# Force constants under the space group: fcc and bcc neighbour tensors

**Student:** For bcc niobium I would put one spring on each neighbour bond and be done. Why carry a whole $3\times3$ tensor?

**Lecturer:** A spring is a restriction on that tensor, and symmetry does not impose it. Let us find out what symmetry does impose.

First the conventions. Atom $k$ of cell $l$ sits at $\mathbf x(lk)$ in the reference crystal and is displaced by $\mathbf u(lk)$. Let $U$ be the energy of the displaced arrangement minus that of the reference crystal, with finitely many atoms displaced. The force constants are

$$\Phi_{\alpha\beta}(lk;l'k')=\left.\frac{\partial^2U}{\partial u_\alpha(lk)\,\partial u_\beta(l'k')}\right|_{\mathbf u=0}.$$

A space-group operation $\{S|\mathbf v\}$ sends $\mathbf x$ to $S\mathbf x+\mathbf v$. Here $S$ is a real orthogonal matrix, and $\mathbf v$ includes any lattice translation. The operation sends site $(lk)$ to a site $(LK)$ of the same species, and $(l'k')$ to $(L'K')$. The claim is

$$\Phi(LK;L'K')=S\,\Phi(lk;l'k')\,S^{T}.\tag{1}$$

**Student:** And for the two cubic lattices?

**Lecturer:** There we have one atom per primitive cell, so a site is named by its lattice vector. I define the bond tensor $K(\mathbf R)=-\Phi(0;\mathbf R)$ for $\mathbf R\neq0$. With cube edge $a$, the claim is

$$K_{\rm fcc}\!\left(\tfrac a2(1,1,0)\right)=\begin{pmatrix}\alpha&\gamma&0\\ \gamma&\alpha&0\\ 0&0&\beta\end{pmatrix},\tag{2}$$

$$K_{\rm bcc}\!\left(\tfrac a2(1,1,1)\right)=\begin{pmatrix}\alpha_1&\beta_1&\beta_1\\ \beta_1&\alpha_1&\beta_1\\ \beta_1&\beta_1&\alpha_1\end{pmatrix},\qquad K\!\left(a(1,0,0)\right)=\begin{pmatrix}\alpha_2&0&0\\0&\beta_2&0\\0&0&\beta_2\end{pmatrix}.\tag{3}$$

That makes three constants for the fcc bond and two for each of the others. The last form holds in both lattices, with separate constants in each.

## First route: differentiate the energy

**Student:** Start with (1). I expect you to say "by symmetry", and I won't accept it.

**Lecturer:** Then take a displaced crystal and move all of it by $\{S|\mathbf v\}$. The atom that was at $\mathbf x(lk)+\mathbf u(lk)$ is now at

$$S\mathbf x(lk)+S\mathbf u(lk)+\mathbf v=\mathbf x(LK)+S\mathbf u(lk).$$

Read against the reference crystal, this is a new displacement pattern,

$$\mathbf u'(LK)=S\,\mathbf u(lk).\tag{4}$$

**Student:** The shift $\mathbf v$ has vanished.

**Lecturer:** It went into the reference position $\mathbf x(LK)$. Together with $S$ it decides which site the displacement lands on; $S$ alone decides how the displacement is turned.

The premise is that the energy does not change when the whole arrangement is translated, rotated or reflected, or when atoms of one species exchange labels. The patterns $\mathbf u$ and $\mathbf u'$ differ by such changes alone, so

$$U(\mathbf u')=U(\mathbf u).\tag{5}$$

**Student:** Why is it the same function $U$ on both sides? You have moved the crystal.

**Lecturer:** Because the operation maps the reference crystal onto itself, species by species. The reference energy that we subtract is the same, and the displacements are counted from the same set of sites. 

Now differentiate (5) with respect to the old displacements. By (4), $\mathbf u(lk)$ enters $\mathbf u'$ at the single site $(LK)$, and $\partial u'_\mu(LK)/\partial u_\alpha(lk)=S_{\mu\alpha}$. Two derivatives give

$$\frac{\partial^2U(\mathbf u)}{\partial u_\alpha(lk)\,\partial u_\beta(l'k')}=\sum_{\mu\nu}S_{\mu\alpha}S_{\nu\beta}\,\frac{\partial^2U(\mathbf u')}{\partial u'_\mu(LK)\,\partial u'_\nu(L'K')}.$$

At $\mathbf u=0$ we also have $\mathbf u'=0$, so both sides contain force constants of the reference crystal:

$$\Phi(lk;l'k')=S^{T}\,\Phi(LK;L'K')\,S.$$

Multiply by $S$ from the left and by $S^T$ from the right. Since $SS^T=1$, this is (1).

**Student:** That relates different bonds. How does it restrict a single one?

**Lecturer:** Through the operations that return the bond to itself. Put the origin on an atom. An operation that keeps this atom in place has $\mathbf v=0$, and in fcc and bcc its $S$ can be any symmetry of the cube. These are the signed permutation matrices: they permute the axes and may reverse some of them. Equation (1) becomes

$$K(S\mathbf R)=S\,K(\mathbf R)\,S^T.\tag{6}$$

If $S\mathbf R=\mathbf R$, both sides concern the same tensor, and we get a condition on its entries.

**Student:** Do the fcc bond, then.

**Lecturer:** Which signed permutations fix $(1,1,0)$? The axes $x$ and $y$ may be exchanged, but neither may be reversed. The axis $z$ may be reversed. This leaves four operations: the identity, the reversal of $z$, the exchange of $x$ and $y$, and the product of the last two.

- Reversing $z$ changes the sign of every entry with exactly one index $z$. Hence $K_{xz}=K_{zx}=K_{yz}=K_{zy}=0$.
- Exchanging $x$ and $y$ gives $K_{xx}=K_{yy}$ and $K_{xy}=K_{yx}$.
- The product adds nothing, since a tensor that satisfies both conditions satisfies their combination.

What remains is $K_{xx}=K_{yy}$, $K_{zz}$ and $K_{xy}=K_{yx}$. This is (2).

**Student:** I would have said that $K_{xy}=K_{yx}$ comes from exchanging the order of the derivatives.

**Lecturer:** That exchange also swaps the atoms. It says $\Phi_{\alpha\beta}(0;\mathbf R)=\Phi_{\beta\alpha}(\mathbf R;0)$, which relates the tensor of the pair $(0,\mathbf R)$ to that of the reversed pair. You need one more operation to come back: the inversion through the bond's midpoint, $\{-1|\mathbf R\}$. It swaps the two sites, and (1) gives $\Phi(\mathbf R;0)=\Phi(0;\mathbf R)$. Together the two statements say that $K$ is symmetric. For the fcc bond the two mirrors have told us so already.

**Student:** Now bcc. The bond $(1,1,1)$ lies on a threefold axis. The rotation makes the diagonal entries equal and the off-diagonal entries equal, and there are your two constants.

**Lecturer:** The rotation alone leaves three. It takes $x\to y\to z\to x$, so it gives

$$K_{xy}=K_{yz}=K_{zx},\qquad K_{yx}=K_{zy}=K_{xz},$$

and it does not connect the first set with the second. The operations that fix $(1,1,1)$ are all six permutations of the axes, without sign changes. The exchange of $x$ and $y$ is one of them, and it gives $K_{xy}=K_{yx}$. Then all off-diagonal entries are equal, which is the first form in (3).

For $(1,0,0)$, the axis $x$ stays fixed, while $y$ and $z$ may be reversed and exchanged. That is eight operations. Reversing $y$ removes every off-diagonal entry with an index $y$, and reversing $z$ removes those with an index $z$, so no off-diagonal entry survives. Exchanging $y$ and $z$ gives $K_{yy}=K_{zz}$. This is the second form in (3).

**Student:** Could some operation that I have overlooked reduce the count further?

**Lecturer:** Operations that keep the ordered pair have all been used. What remains are those that swap its ends. They have $S\mathbf R=-\mathbf R$, so $S=-S_0$ with $S_0\mathbf R=\mathbf R$. Then $SKS^T=S_0KS_0^T=K$, and with the exchange of derivatives they demand $K=K^T$. The forms (2) and (3) are symmetric already, so the counts stand.

**Student:** And the other bonds of a shell?

**Lecturer:** They follow from (6) without new constants. For the bcc bond $\tfrac a2(s_1,s_2,s_3)$ with each $s_i=\pm1$, take $S=\mathrm{diag}(s_1,s_2,s_3)$. The result is

$$K_{ii}=\alpha_1,\qquad K_{ij}=s_is_j\,\beta_1\quad(i\neq j).\tag{7}$$

**Student:** Suppose I reach the same bond with a different $S'$. Do I get a different tensor?

**Lecturer:** No. If $S'\mathbf R=S\mathbf R$, then $S'=SS_0$ with $S_0\mathbf R=\mathbf R$, and

$$S'KS'^T=S\,(S_0KS_0^T)\,S^T=SKS^T.$$

## Second route: push one atom and follow the axes

**Student:** All of that leaned on an energy. Can you get there without one?

**Lecturer:** Yes. Forget $U$, and define $\Phi$ by an experiment. Displace the atom at $(l'k')$ by a small vector $\mathbf d$, and record the change $\mathbf f$ of the force on the atom at $(lk)$. To first order,

$$\mathbf f=-\Phi(lk;l'k')\,\mathbf d.\tag{8}$$

Now carry out the whole experiment again, moved by $\{S|\mathbf v\}$. The displaced atom is at $(L'K')$, and its displacement is $S\mathbf d$. The force is read at $(LK)$. The premise is that the law of force has no preferred place, direction or handedness, so the force change is $S\mathbf f$. But the moved experiment takes place in the same crystal, and (8) applies to it as well:

$$S\mathbf f=-\Phi(LK;L'K')\,S\mathbf d.$$

Insert (8) on the left:

$$S\,\Phi(lk;l'k')\,\mathbf d=\Phi(LK;L'K')\,S\,\mathbf d\quad\text{for every }\mathbf d.$$

The matrices are therefore equal, and multiplication by $S^T$ from the right gives (1).

**Student:** If the force is minus the gradient of $U$, that is your first route in disguise.

**Lecturer:** If it is, then the first premise implies the second. The converse fails, since a law of force can treat all directions alike and still have no potential. So this route stands on less. I will also find the tensors in another way, through directions instead of entries.

For an operation that fixes the bond, (6) reads $SK=KS$. Suppose $\mathbf w$ satisfies $S\mathbf w=\lambda\mathbf w$. Then

$$S(K\mathbf w)=K(S\mathbf w)=\lambda\,(K\mathbf w),$$

so $K$ maps each eigenspace of $S$ into itself. If a direction is singled out by the eigenvalues of the bond's symmetries, a push along it produces a force change along it.

**Student:** Show me on the fcc bond.

**Lecturer:** Two mirrors contain it: one reverses $z$, the other exchanges $x$ and $y$. Take three orthogonal unit vectors and list what each mirror does to them.

| Direction | Reverse $z$ | Exchange $x,y$ |
|---|---|---|
| $\mathbf n_1=(1,1,0)/\sqrt2$ | $+1$ | $+1$ |
| $\mathbf n_2=(1,-1,0)/\sqrt2$ | $+1$ | $-1$ |
| $\mathbf n_3=(0,0,1)$ | $-1$ | $+1$ |

No two rows have the same pair of signs, so $K$ keeps each direction:

$$K=k_1\mathbf n_1\mathbf n_1^T+k_2\mathbf n_2\mathbf n_2^T+k_3\mathbf n_3\mathbf n_3^T.\tag{9}$$

Multiply this out. The entries are

$$K_{xx}=K_{yy}=\frac{k_1+k_2}{2},\qquad K_{xy}=K_{yx}=\frac{k_1-k_2}{2},\qquad K_{zz}=k_3,$$

and the others vanish. This is (2), with $\alpha=(k_1+k_2)/2$, $\gamma=(k_1-k_2)/2$ and $\beta=k_3$.

**Student:** Why aren't the two sideways stiffnesses $k_2$ and $k_3$ equal? Sideways is sideways.

**Lecturer:** For symmetry to force equality, some operation that fixes the bond would have to send $\mathbf n_2$ to a direction other than $\pm\mathbf n_2$. The four operations that fix the bond all send $\mathbf n_2$ to $\pm\mathbf n_2$. They are diagonal in the basis $\mathbf n_1,\mathbf n_2,\mathbf n_3$, so they commute with (9) whatever the values of $k_1,k_2,k_3$. Three constants are thus both needed and allowed.

**Student:** And bcc has such an operation?

**Lecturer:** It has the threefold rotation $C$, which takes $x\to y\to z\to x$. Let $\mathbf n=(1,1,1)/\sqrt3$. The vectors with $C\mathbf w=\mathbf w$ are the multiples of $\mathbf n$, so $K\mathbf n=k_L\mathbf n$.

Next, the mirror that exchanges $x$ and $y$ reverses $\mathbf w_1=(1,-1,0)$ and its multiples alone, so $K\mathbf w_1=k_T\mathbf w_1$. The rotation gives $C\mathbf w_1=(0,1,-1)=\mathbf w_2$, and

$$K\mathbf w_2=KC\mathbf w_1=CK\mathbf w_1=k_T\,C\mathbf w_1=k_T\mathbf w_2.$$

The vectors $\mathbf w_1$ and $\mathbf w_2$ span the plane normal to $\mathbf n$. Therefore

$$K=k_L\,\mathbf n\mathbf n^T+k_T\,(1-\mathbf n\mathbf n^T).\tag{10}$$

Every entry of $\mathbf n\mathbf n^T$ is $1/3$, so

$$\alpha_1=\frac{k_L+2k_T}{3},\qquad \beta_1=\frac{k_L-k_T}{3},\tag{11}$$

which is the first form in (3). Solved for the stiffnesses, $k_L=\alpha_1+2\beta_1$ and $k_T=\alpha_1-\beta_1$.

**Student:** Then $a(1,0,0)$ should go the same way.

**Lecturer:** It does. The fourfold rotation about $x$ fixes the multiples of $\mathbf n=(1,0,0)$ alone, so that direction is kept. The mirror that reverses $y$ singles out $(0,1,0)$, and the rotation carries this direction to $(0,0,1)$ with the same stiffness. Equation (10) holds again, now with $\alpha_2=k_L$ and $\beta_2=k_T$.

In both cases, an operation that fixes $\mathbf n$ also maps the plane normal to it into itself. It commutes with both terms of (10), so two constants are allowed as well as needed.

## What each route assumes

**Student:** Put the premises side by side. I want to know what I pay for each route.

**Lecturer:** Both need a reference crystal that has the stated space group, and a response that is linear for small displacements. Beyond that they differ.

| | First route | Second route |
|---|---|---|
| Basic object | energy $U$ | force on each atom |
| Smoothness | $U$ twice continuously differentiable | force differentiable |
| Invariance | $U$ unchanged by rigid motions, reflections and relabelling of like atoms | forces turn with the arrangement under the same changes |
| Potential | required | not required |
| Exchange of derivatives | available | not available |

**Student:** The last row made no difference. Both routes gave the same counts.

**Lecturer:** For these three bonds it made none, because the operations that fix each bond together already make $K$ symmetric. Take the bcc bond $\tfrac a2(5,3,1)$ instead. Its components are non-zero and differ in size, so the identity is the one signed permutation that fixes it. The second route leaves all nine entries free. The first adds the exchange of derivatives. Together with the inversion through the midpoint, to which (1) applies in both routes, this exchange makes $K$ symmetric and leaves six.

**Student:** Neither list mentions that the reference crystal is in equilibrium.

**Lecturer:** Neither derivation used it. The first took second derivatives alone, and the second recorded changes of force.

## Back to niobium

**Student:** Then return to my springs. What is wrong with them?

**Lecturer:** An unstretched spring along $\mathbf n$ has $K=k\,\mathbf n\mathbf n^T$, which means $k_T=0$ in (10). We can test that with elastic constants. Take a bcc model whose forces reach the first two shells. A uniform displacement produces no force, so the force on the atom at the origin is $\sum_{\mathbf R\neq0}K(\mathbf R)[\mathbf u(\mathbf R)-\mathbf u(0)]$. For a wave with polarization $\mathbf e$, wavevector $\mathbf q$ and atomic mass $M$, and with $K(-\mathbf R)=K(\mathbf R)$,

$$M\omega^2\mathbf e=\sum_{\mathbf R\neq0}K(\mathbf R)\,[1-\cos(\mathbf q\cdot\mathbf R)]\,\mathbf e\;\to\;\frac12\sum_{\mathbf R\neq0}K(\mathbf R)\,(\mathbf q\cdot\mathbf R)^2\,\mathbf e$$

for long waves. With (7) and the second form in (3), the matrix on the right has the entries

$$xx:\ a^2\left[(\alpha_1+\alpha_2)q_x^2+(\alpha_1+\beta_2)(q_y^2+q_z^2)\right],\qquad xy:\ 2a^2\beta_1q_xq_y.$$

In an unstressed cubic crystal of density $\rho$, elasticity gives for $\rho\omega^2$ the entries $C_{11}q_x^2+C_{44}(q_y^2+q_z^2)$ and $(C_{12}+C_{44})q_xq_y$. Since $M=\rho a^3/2$,

$$C_{11}=\frac{2(\alpha_1+\alpha_2)}{a},\qquad C_{44}=\frac{2(\alpha_1+\beta_2)}{a},\qquad C_{12}+C_{44}=\frac{4\beta_1}{a}.\tag{12}$$

**Student:** Three equations for four constants.

**Lecturer:** Yes, so they do not fix the whole model, but they do fix the combination that you need. The transverse stiffnesses of the two shells are $k_T^{(1)}=\alpha_1-\beta_1$ and $k_T^{(2)}=\beta_2$, and (12) gives

$$k_T^{(1)}+k_T^{(2)}=\frac a4\,(C_{44}-C_{12}).\tag{13}$$

Your springs make the left side zero, so they demand $C_{12}=C_{44}$. The compiled room-temperature values for niobium (Blaschke) are $C_{11}=$ 246.5 GPa, $C_{12}=$ 134.5 GPa and $C_{44}=$ 28.73 GPa. The demand fails.

With an assumed cube edge of 3.3 Å, the model has $\beta_1=$ 13.5 N/m, and the sum in (13) is −8.73 N/m.

**Student:** That sum is negative! Doesn't the crystal fall apart?

**Lecturer:** It means that at least one of the two transverse stiffnesses is negative. Stability against long waves is a condition on sums over bonds. It is ensured by $C_{44}>0$, $C_{11}-C_{12}>0$ and $C_{11}+2C_{12}>0$, and the compiled values satisfy all three.

The two lines are never above zero together. They show $k_T^{(1)}=\alpha_1-\beta_1$ and $k_T^{(2)}=aC_{44}/2-\alpha_1$, as (12) gives them, against the constant $\alpha_1$ that the elastic data leave free, with niobium's $C_{12}$ and $C_{44}$ and the cube edge of 3.3 Å held fixed. Between $\alpha_1=$ 4.74 N/m and 13.5 N/m both stiffnesses are negative, and outside this interval just one of them is.

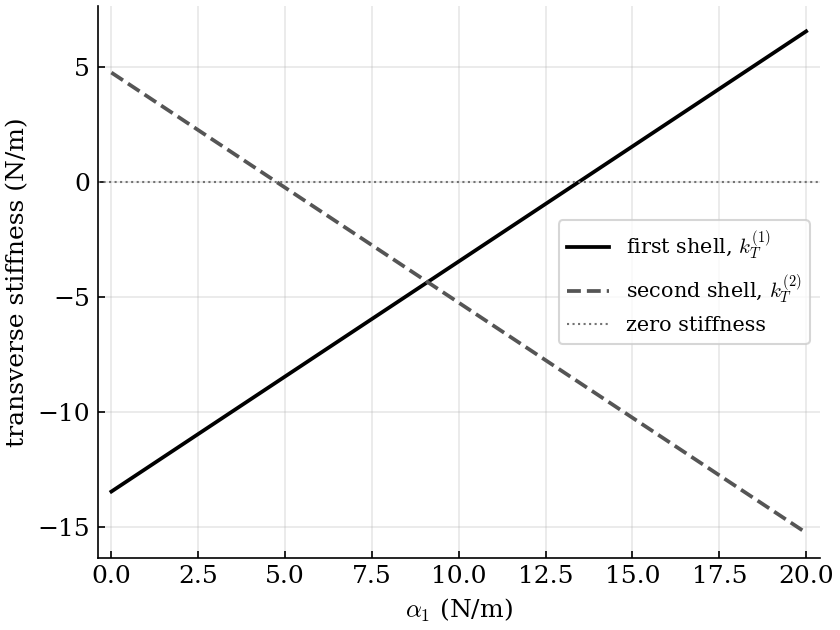

**Student:** So within two shells, the sideways entries have to stay.

**Lecturer:** At least one of them does. Symmetry permits both through (3), and (13) shows that the elastic constants of niobium cannot be matched with both set to zero.